# Hard-soft fault pairing in an ageing corrected memory: the three-cell word

## What I want to show

An SRAM holds $W$ words of $n$ bits under a single-error-correcting (SEC) code. Bias-temperature ageing turns cells into hard faults at the rate $h$ per bit, and soft errors strike at the rate $s$ per bit. A scrub every $T$ corrects soft errors; hard faults are never repaired. At age $t$ the claim is

$$\Lambda(t)=W\,n(n-1)\left[h s t+h^2t+\tfrac12 s^2T\right],\qquad T\ll t,\quad (n-1)(h+s)t\ll1 .$$

The second condition is what I mean by sparse faults. It involves the soft errors collected over the whole age $t$, not over one scrub period, and the small model will show why.

## The smallest word

Two codewords of an SEC code must differ in at least three positions, so the smallest such word has $n=3$: one data bit stored as 000 or 111 and read by majority. One wrong cell is outvoted; two wrong cells win the vote.

My premises are:

- All events are independent, and $h$ and $s$ are constant.
- The stored data are fixed. A hard-failed cell holds the wrong value permanently.
- A soft strike sets a healthy cell to the wrong value, where it stays until the next scrub. Further soft strikes on a wrong cell change nothing.
- Scrubs are instantaneous. The word counts as lost at the moment two of its cells are wrong.

I write $\lambda=h+s$. Just after a scrub, a surviving word is either clean or carries one hard fault, so two probabilities describe it.

## One scrub period, solved exactly

A healthy cell escapes every event for a time $T$ with probability $e^{-\lambda T}$. It escapes hard failure with probability $e^{-hT}$, so it ends up wrong by soft strikes alone with probability $e^{-hT}-e^{-\lambda T}$.

A clean word is clean again after the next scrub if no cell went wrong, or if exactly one did and only softly:

$$A=e^{-3\lambda T}+3e^{-2\lambda T}\left(e^{-hT}-e^{-\lambda T}\right)=3e^{-(2\lambda+h)T}-2e^{-3\lambda T}.$$

It survives with one hard fault with probability

$$B=3e^{-2\lambda T}\left(1-e^{-hT}\right).$$

A word that already has a hard fault survives if its other two cells see no event:

$$C=e^{-2\lambda T}.$$

Let $p_k$ and $q_k$ be the probabilities of being clean and of carrying one hard fault after $k$ scrubs, with $p_0=1$ and $q_0=0$. Then $p_{k+1}=Ap_k$ and $q_{k+1}=Bp_k+Cq_k$, which gives

$$p_k=A^k,\qquad q_k=B\sum_{j=0}^{k-1}A^jC^{k-1-j}=B\,\frac{A^k-C^k}{A-C}\quad(A\ne C).$$

The survival probability is $R_k=p_k+q_k$. Averaged over the period between scrubs $k$ and $k+1$, the hazard of one word is exactly

$$\bar\lambda_k=-\frac1T\ln\frac{R_{k+1}}{R_k}.$$

## Where the three terms come from

The loss in one period is

$$R_k-R_{k+1}=p_k(1-A-B)+q_k(1-C),\qquad 1-A-B=1-3e^{-2\lambda T}+2e^{-3\lambda T}.$$

I now expand in the rates at fixed $k$ and $T$. The leading pieces are

$$p_k\to1,\quad q_k\to3hkT,\quad 1-A-B\to3\lambda^2T^2,\quad 1-C\to2\lambda T .$$

The loss therefore starts at second order, and to that order dividing by $R_k$ or taking the logarithm changes nothing:

$$\bar\lambda_k\simeq6\left[h\lambda\,kT+\tfrac12\lambda^2T\right].$$

I assign this average to the middle of the period, $t=(k+\tfrac12)T$. Substituting $kT=t-T/2$ and $\lambda=h+s$,

$$\bar\lambda_k\simeq6\left[hst+h^2t+\tfrac12s^2T+\tfrac12hsT\right].$$

The factor 6 is $n(n-1)$ for $n=3$. Each term has a direct reading:

- $hst$: a hard fault is already present and a soft strike hits another cell.
- $h^2t$: a hard fault is already present and a second cell fails hard.
- $\tfrac12s^2T$: two soft strikes fall between the same two scrubs.
- $\tfrac12hsT$: a soft error is waiting for its scrub when another cell fails hard.

The last term is $T/(2t)$ times the first. Dropping it for $T\ll t$ leaves the bracket of the general statement.

## The same steps for n bits and W words

For a word of $n$ bits the four leading pieces become

$$p_k\to1,\quad q_k\to nhkT,\quad 1-A-B\to\tfrac12n(n-1)\lambda^2T^2,\quad 1-C\to(n-1)\lambda T .$$

Their combination has the same bracket with $n(n-1)$ in front. For $W$ independent words, all of which must survive, the survival probability is $R_k^W$. Its logarithm is $W$ times that of one word, so the hazards add, and the general statement follows. This last step does not require a failure somewhere in the memory to be unlikely.

## Numbers for the three-cell word

I take a model SRAM with an assumed hard rate $h$ of 6 × 10⁻¹³ per second and an assumed soft rate $s$ of 1.5 × 10⁻¹¹ per second, both per bit. The scrub period is 6 × 10⁵ s, and I look at the period that follows scrub number 260. Its midpoint is at an age of 1.56 × 10⁸ s.

| Contribution to the hazard of one word | Value (per second) |
|---|---|
| $6hst$ | 8.44 × 10⁻¹⁵ |
| $6h^2t$ | 3.38 × 10⁻¹⁶ |
| $3s^2T$ | 4.05 × 10⁻¹⁶ |
| Sum of the three | 9.18 × 10⁻¹⁵ |
| Dropped term, $3hsT$ | 1.62 × 10⁻¹⁷ |
| Exact $\bar\lambda_k$ | 9.18 × 10⁻¹⁵ |

The hard-soft pairing supplies a fraction 0.919 of the three-term sum. The ratio of the exact hazard to that sum is 0.99928. Two deviations of opposite sign enter this ratio. The dropped term raises the hazard above the three-term sum, while the higher orders in the rates pull the exact value below the four-term sum: the ratio to the latter is 0.99752.

For a memory of 10⁶ such words, the three-term hazard is 9.18 × 10⁻⁹ per second.

The terms that grow with age overtake the soft-soft term at

$$t_\times=\frac{s^2T}{2h(h+s)},$$

which is 12.0 scrub periods here. Beyond $t_\times$, more than half of the three-term hazard no longer depends on $T$. Shortening the scrub period at a given age can lower that hazard no further than $n(n-1)h(h+s)t$ per word.

## Why the soft errors over the whole age matter

The step $q_k\to3hkT$ treats every hard fault as still waiting for its partner. The exact sum contains powers of $C$ up to $C^{k-1}$, and $C^k=e^{-2\lambda kT}$. Replacing these powers by 1 needs $2(h+s)t\ll1$. That condition also makes $3ht$ small, which keeps $A^k$ near 1 once the soft-soft loss is small too; the latter, about $3s^2Tt=3(st)^2\,T/t$, is small because $st\ll1$ and $T\ll t$.

To see the linear growth bend, I multiply both assumed rates by a common factor $x$ and keep $T$ and $k$ fixed. The three-term sum then scales as $x^2$.

| $x$ | $2x(h+s)t$ | Exact hazard (per second) | Three-term sum (per second) | Exact / three-term |
|---|---|---|---|---|
| 1 | 0.00488 | 9.18 × 10⁻¹⁵ | 9.18 × 10⁻¹⁵ | 0.9993 |
| 10 | 0.0488 | 8.97 × 10⁻¹³ | 9.18 × 10⁻¹³ | 0.977 |
| 100 | 0.488 | 7.29 × 10⁻¹¹ | 9.18 × 10⁻¹¹ | 0.794 |
| 1000 | 4.88 | 2.18 × 10⁻⁹ | 9.18 × 10⁻⁹ | 0.238 |

The ratio falls from row to row. The closed form also gives the end point. If $A>C$, the powers of $A$ dominate $R_k$ at large $k$, so $R_{k+1}/R_k\to A$ and

$$\bar\lambda_\infty=-\frac{\ln A}{T}=3h+3s^2T+\text{third order in the rates}.$$

The hazard stops growing with age. At large $k$ the ratio $q_k/p_k$ tends to $B/(A-C)$. Words with a hard fault are then removed faster than new ones appear by the factor

$$\frac{q_k(1-C)}{p_kB}\to\frac{1-C}{A-C}\simeq\frac{2(h+s)}{2s-h}$$

to leading order in the rates. For $h\ll s$ this factor is close to 1, so the pairing runs at the arrival rate $3h$ of hard faults. For the last row, the two terms written out, with both rates multiplied by $x$, give 2.21 × 10⁻⁹ per second, against the exact 2.18 × 10⁻⁹ per second at the chosen age.

How does the hazard pass from the three-term sum to its late limit as the word ages? The plot shows both the exact hazard and the sum against the number of scrubs $k$, with the two assumed rates multiplied by $x=$ 100 and the scrub period held at 6 × 10⁵ s. The exact curve follows the sum from the nearly flat soft-soft part through $t_\times$ into the growth with age, then bends away and levels off at the two-term limit, while the sum keeps rising.

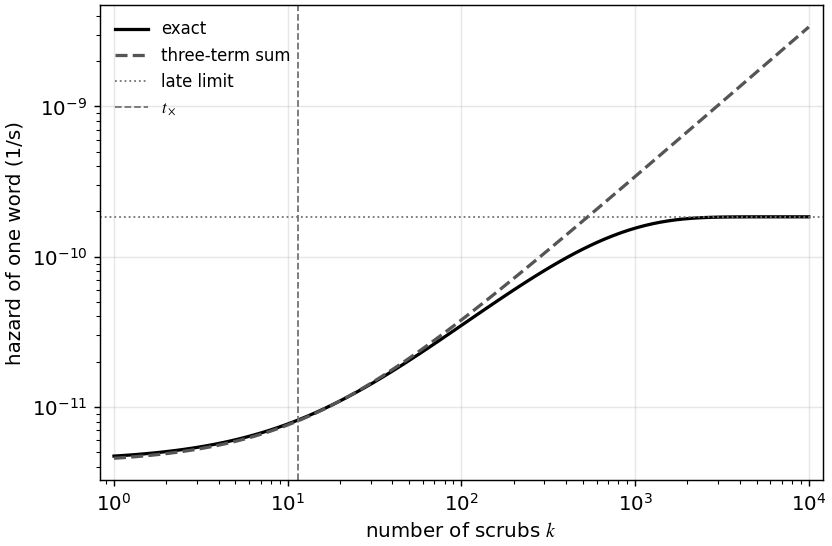

## If ageing makes the hard rate grow

A constant $h$ is a premise, and I can relax it in the sparse regime. Let the hard rate be $h(t)$, with $H(t)=\int_0^t h(t')\,dt'\ll1$ and $h(t)T\ll H(t)$. The three-cell word then carries a hard fault with probability $3H(t)$, and its two other cells fail at the total rate $2[h(t)+s]$. Adding the soft-soft loss,

$$\bar\lambda(t)\simeq6\left[sH(t)+h(t)H(t)+\tfrac12s^2T\right],\qquad 2\,[H(t)+st]\ll1 .$$

For $H=ht$ this is the earlier bracket. For a power law $H=(t/\theta)^m$ with $m>0$, the hard-soft term varies as $t^m$ and the hard-hard term as $t^{2m-1}$. The hard-soft hazard thus follows the accumulated number of aged cells, whatever the law by which they accumulate.